# Transcorrelated Hamiltonian of B⁺: where the series stops and what it leaves

**1. At "let $H$ be the electronic Hamiltonian and $\tau$ the correlator".** Take an isolated B⁺ ion of a doping plasma: four electrons and a fixed point nucleus of charge 5 at the origin. In atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$),

$$H=-\tfrac12\sum_i\nabla_i^2+V,\qquad V=-\sum_i\frac{5}{r_i}+\sum_{i<j}\frac1{r_{ij}} .$$

The Boys–Handy correlator is a finite sum with real coefficients and integer powers $m,n,o\ge 0$:

$$\tau=\sum_{i<j}u_{ij},\qquad u_{ij}=\sum_{mno}c_{mno}\left(\bar r_i^{\,m}\bar r_j^{\,n}+\bar r_j^{\,m}\bar r_i^{\,n}\right)\bar r_{ij}^{\,o},\qquad \bar r=\frac{r}{b+r},\quad b>0 .$$

Hence $u_{ij}=u_{ji}$, and $\tau$ acts by multiplication. The convention for the transformed operator is $H_{TC}=e^{-\tau}He^{\tau}$.

**2. At "one finds a two-body and a three-body operator".** The statement to be proved is

$$H_{TC}=H+[H,\tau]+\tfrac12[[H,\tau],\tau]=H-\sum_{i<j}K_{ij}-\sum_{i<j<k}L_{ijk},$$

$$K_{12}=\tfrac12\left(\nabla_1^2u_{12}+\nabla_2^2u_{12}+|\nabla_1u_{12}|^2+|\nabla_2u_{12}|^2\right)+\nabla_1u_{12}\cdot\nabla_1+\nabla_2u_{12}\cdot\nabla_2,$$

$$L_{123}=\nabla_1u_{12}\cdot\nabla_1u_{13}+\nabla_2u_{21}\cdot\nabla_2u_{23}+\nabla_3u_{31}\cdot\nabla_3u_{32}.$$

In $\nabla_1u_{12}\cdot\nabla_1$ the first gradient acts on $u_{12}$ alone and the second on the wavefunction.

## First derivation: commutators at a point

**3. At "the series terminates".** Let $\Omega$ be the set of configurations with all $r_i>0$ and all $r_{ij}>0$. There $\tau$ and $V$ are smooth. Let $\varphi$ be smooth on $\Omega$. The product rule gives

$$[\nabla_i^2,\tau]\varphi=\nabla_i^2(\tau\varphi)-\tau\nabla_i^2\varphi=(\nabla_i^2\tau)\varphi+2\nabla_i\tau\cdot\nabla_i\varphi .$$

Since $[V,\tau]=0$,

$$C_1=[H,\tau]=-\sum_i\left(\tfrac12\nabla_i^2\tau+\nabla_i\tau\cdot\nabla_i\right).$$

In the next commutator the function $\nabla_i^2\tau$ drops out, and $[\nabla_i\tau\cdot\nabla_i,\tau]=|\nabla_i\tau|^2$. Therefore

$$C_2=[[H,\tau],\tau]=-\sum_i|\nabla_i\tau|^2,\qquad [C_2,\tau]=0 .$$

Each commutator with $\tau$ removes one derivative. The kinetic energy has two to lose.

**4. At "by the Baker–Campbell–Hausdorff formula".** No convergence of an operator series is needed. Put $G(s)=e^{-s\tau}He^{s\tau}$. At each point of $\Omega$, $G(s)\varphi$ is smooth in $s$, and

$$G'(s)=e^{-s\tau}C_1e^{s\tau},\qquad G''(s)=e^{-s\tau}C_2e^{s\tau}=C_2 ,$$

because $C_2$ is a function and commutes with $e^{s\tau}$. Two integrations from $s=0$ to $s=1$ give $G(1)=H+C_1+\tfrac12C_2$, that is,

$$H_{TC}=H-\sum_i\left(\tfrac12\nabla_i^2\tau+\nabla_i\tau\cdot\nabla_i+\tfrac12|\nabla_i\tau|^2\right).$$

**5. At "collecting terms".** For fixed $i$, $\nabla_i\tau=\sum_{j\ne i}\nabla_iu_{ij}$. The terms linear in $\tau$ then become pair sums:

$$\sum_i\sum_{j\ne i}\left(\tfrac12\nabla_i^2u_{ij}+\nabla_iu_{ij}\cdot\nabla_i\right)=\sum_{i<j}\left[\tfrac12(\nabla_i^2+\nabla_j^2)u_{ij}+\nabla_iu_{ij}\cdot\nabla_i+\nabla_ju_{ij}\cdot\nabla_j\right].$$

The square has equal and unequal partners:

$$\tfrac12|\nabla_i\tau|^2=\tfrac12\sum_{j\ne i}|\nabla_iu_{ij}|^2+\sum_{\substack{j<k\\ j,k\ne i}}\nabla_iu_{ij}\cdot\nabla_iu_{ik}.$$

The factor $\tfrac12$ disappears from the last sum because $(j,k)$ and $(k,j)$ contribute equally. Summed over $i$, the equal partners complete $K_{ij}$. In the unequal part each triple occurs three times, once with each member as the differentiated electron, and this is $L_{ijk}$. The first derivation is complete.

## Second derivation: the energy form

**6. At "the cusps cause no difficulty".** The second route starts from integrals over all of configuration space, coalescences included. Let $\chi,\varphi$ be smooth with compact support; spin labels are carried along and summed. Define

$$a(f,g)=\tfrac12\sum_i\int\nabla_if^*\cdot\nabla_ig+\int Vf^*g,\qquad a_s(\chi,\varphi)=a(e^{-s\tau}\chi,e^{s\tau}\varphi).$$

The form $a_1$ represents $H_{TC}$. Since $\bar r$ and $d\bar r/dr=b/(b+r)^2$ are bounded, $\tau$ and its gradient are bounded, and the integrals exist. The exponentials cancel in the $V$ term. In the kinetic term they leave

$$\tfrac12\sum_i\int(\nabla_i\chi^*-s\chi^*\nabla_i\tau)\cdot(\nabla_i\varphi+s\varphi\nabla_i\tau).$$

This is a polynomial of degree two in $s$, before any commutator has been formed.

**7. At "integrating by parts".** The part linear in $s$ contains $\varphi\nabla_i\chi^*\cdot\nabla_i\tau=\nabla_i(\chi^*\varphi)\cdot\nabla_i\tau-\chi^*\nabla_i\varphi\cdot\nabla_i\tau$. To move the derivative off $\chi^*\varphi$, fix the other three electrons at distinct points away from the nucleus. Cut balls of radius $\varepsilon$ around them and around the nucleus out of the space of $\mathbf r_i$. The surface terms are at most a constant times $16\pi\varepsilon^2$, since $\nabla_i\tau$ is bounded, and they vanish as $\varepsilon\to0$.

The volume term is integrable. Write $u_{12}=f(r_1,r_2,r_{12})$, with subscripts 1 and $d$ for derivatives with respect to $r_1$ and $r_{12}$, and $\cos\theta=(r_1^2+r_{12}^2-r_2^2)/(2r_1r_{12})$. Then

$$\nabla_1^2u_{12}=f_{11}+\frac2{r_1}f_1+f_{dd}+\frac2{r_{12}}f_d+2\cos\theta\,f_{1d}.$$

All these derivatives of $f$ are bounded, so the singularities are at most of the type $1/r$, which is integrable in three dimensions. No delta function arises at a coalescence, and

$$a_s(\chi,\varphi)=a(\chi,\varphi)-\sum_i\int\chi^*\left[s\left(\tfrac12\nabla_i^2\tau+\nabla_i\tau\cdot\nabla_i\right)+\tfrac{s^2}2|\nabla_i\tau|^2\right]\varphi .$$

**8. At "higher commutators vanish".** Differentiating the definition of $a_s$ instead gives

$$\left.\frac{d^n a_s}{ds^n}\right|_{s=0}=\sum_{k=0}^n\binom nk(-1)^k a(\tau^k\chi,\tau^{n-k}\varphi),$$

which is the form of the $n$-fold commutator $[\dots[[H,\tau],\tau]\dots,\tau]$. A quadratic polynomial has no derivatives beyond the second, so these forms are zero for $n\ge3$. At $s=1$ the coefficients of $s$ and $s^2$ are the forms of $[H,\tau]$ and $\tfrac12[[H,\tau],\tau]$.

**9. At "no four-body operator appears".** Now sort by electron pairs $P,Q$ instead of by electrons. The linear part is a sum over $P$. The quadratic part is

$$\tfrac12\sum_i|\nabla_i\tau|^2=\tfrac12\sum_P\sum_i|\nabla_iu_P|^2+\sum_{\{P,Q\},\,P\ne Q}\ \sum_i\nabla_iu_P\cdot\nabla_iu_Q .$$

Four electrons form 6 pairs, hence 15 sets $\{P,Q\}$ of two different pairs. In 3 of them the pairs are disjoint; no electron occurs in both functions, and the product of gradients is zero. In the other 12 the pairs share one electron and span a triple. Each of the 4 triples receives 3 such products, and their sum is $L_{ijk}$. The terms with one $P$ give $K_{ij}$. Since $\chi$ is arbitrary, the operator identity of comment 2 follows.

## Two details of the result

**10. At "$|\nabla_1u|^2$" standing alone in $K_{12}$.** If $u_{12}$ depends on $r_{12}$ alone, then $\nabla_2u_{12}=-\nabla_1u_{12}$ and the two squares merge into one with coefficient 1. Dependence on $r_1$ and $r_2$ breaks this. Take the model

$$u_{12}=p\,\bar r_{12}+q(\bar r_1^2+\bar r_2^2)\bar r_{12}^2$$

with assumed $p=$ 0.5, $q=$ 0.5 and $b=$ 1 bohr. Put electrons 1, 2 and 3 at $(1,0,0)$, $(2,0,0)$ and $(0,1,0)$ bohr. Then $|\nabla_1u_{12}|^2$ is 0.0326 hartree and $|\nabla_2u_{12}|^2$ is 0.0530 hartree, so both squares must be kept. At the same configuration $L_{123}$ is 0.0245 hartree, and it enters $H_{TC}$ with a minus sign.

The squares $|\nabla_1u_{12}|^2$ and $|\nabla_2u_{12}|^2$ are compared here as $q$ varies, with $p=$ 0.5, $b=$ 1 bohr and electrons 1 and 2 held at the positions above. They coincide at $q=0$, where $u_{12}$ depends on $r_{12}$ alone, and move apart as $q$ grows, with $|\nabla_2u_{12}|^2$ the larger.

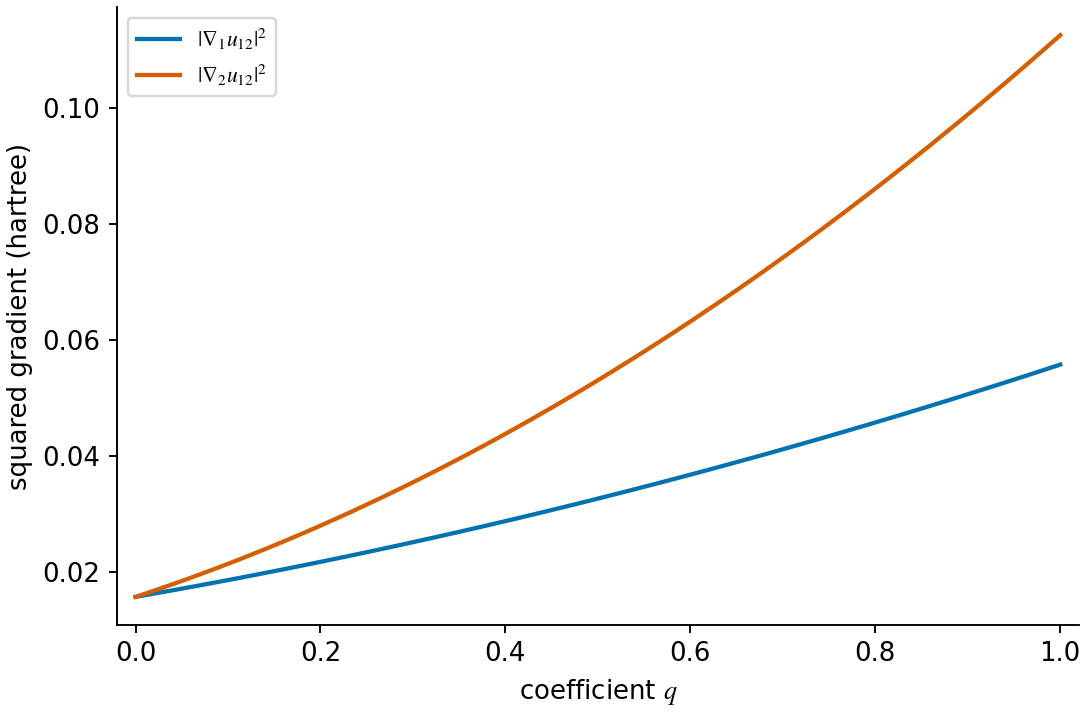

**11. At "the genuine three-body term".** The split follows the way $\tau$ is written. Terms with $n=o=0$ add $g(r_i)+g(r_j)$ to $u_{ij}$. If they stand alone, $\tau=3\sum_ig(r_i)$, and $\tfrac12|\nabla_i\tau|^2=\tfrac92|\nabla_ig|^2$. The three pairs containing $i$ supply $\tfrac32|\nabla_ig|^2$ and the three triples containing $i$ supply $3|\nabla_ig|^2$. Thus $L_{ijk}$ can hold one-electron functions, and dropping it would change the one-electron part as well.

## What each route assumes

**12. First route.** It assumes that $\tau$ and $V$ multiply, that the kinetic energy is of second order in the derivatives, and that $\tau$ is twice differentiable on $\Omega$. It needs no bound on $\tau$ and no integration over configuration space. Its identity holds at the points of $\Omega$ and says nothing about distributions located at coalescences.

**13. Second route.** It also assumes multiplicative $\tau$ and $V$ and the second-order kinetic energy. In addition it uses bounded $\tau$ and $\nabla_i\tau$, a locally integrable $\nabla_i^2\tau$, vanishing surface terms, and smooth test functions of compact support. In return its identity holds across the coalescences in the sense of forms.

**14. Both routes.** The pair sums use $u_{ij}=u_{ji}$. Neither route uses the nuclear charge, the values of $c_{mno}$, an eigenvalue equation or the antisymmetry of the wavefunction.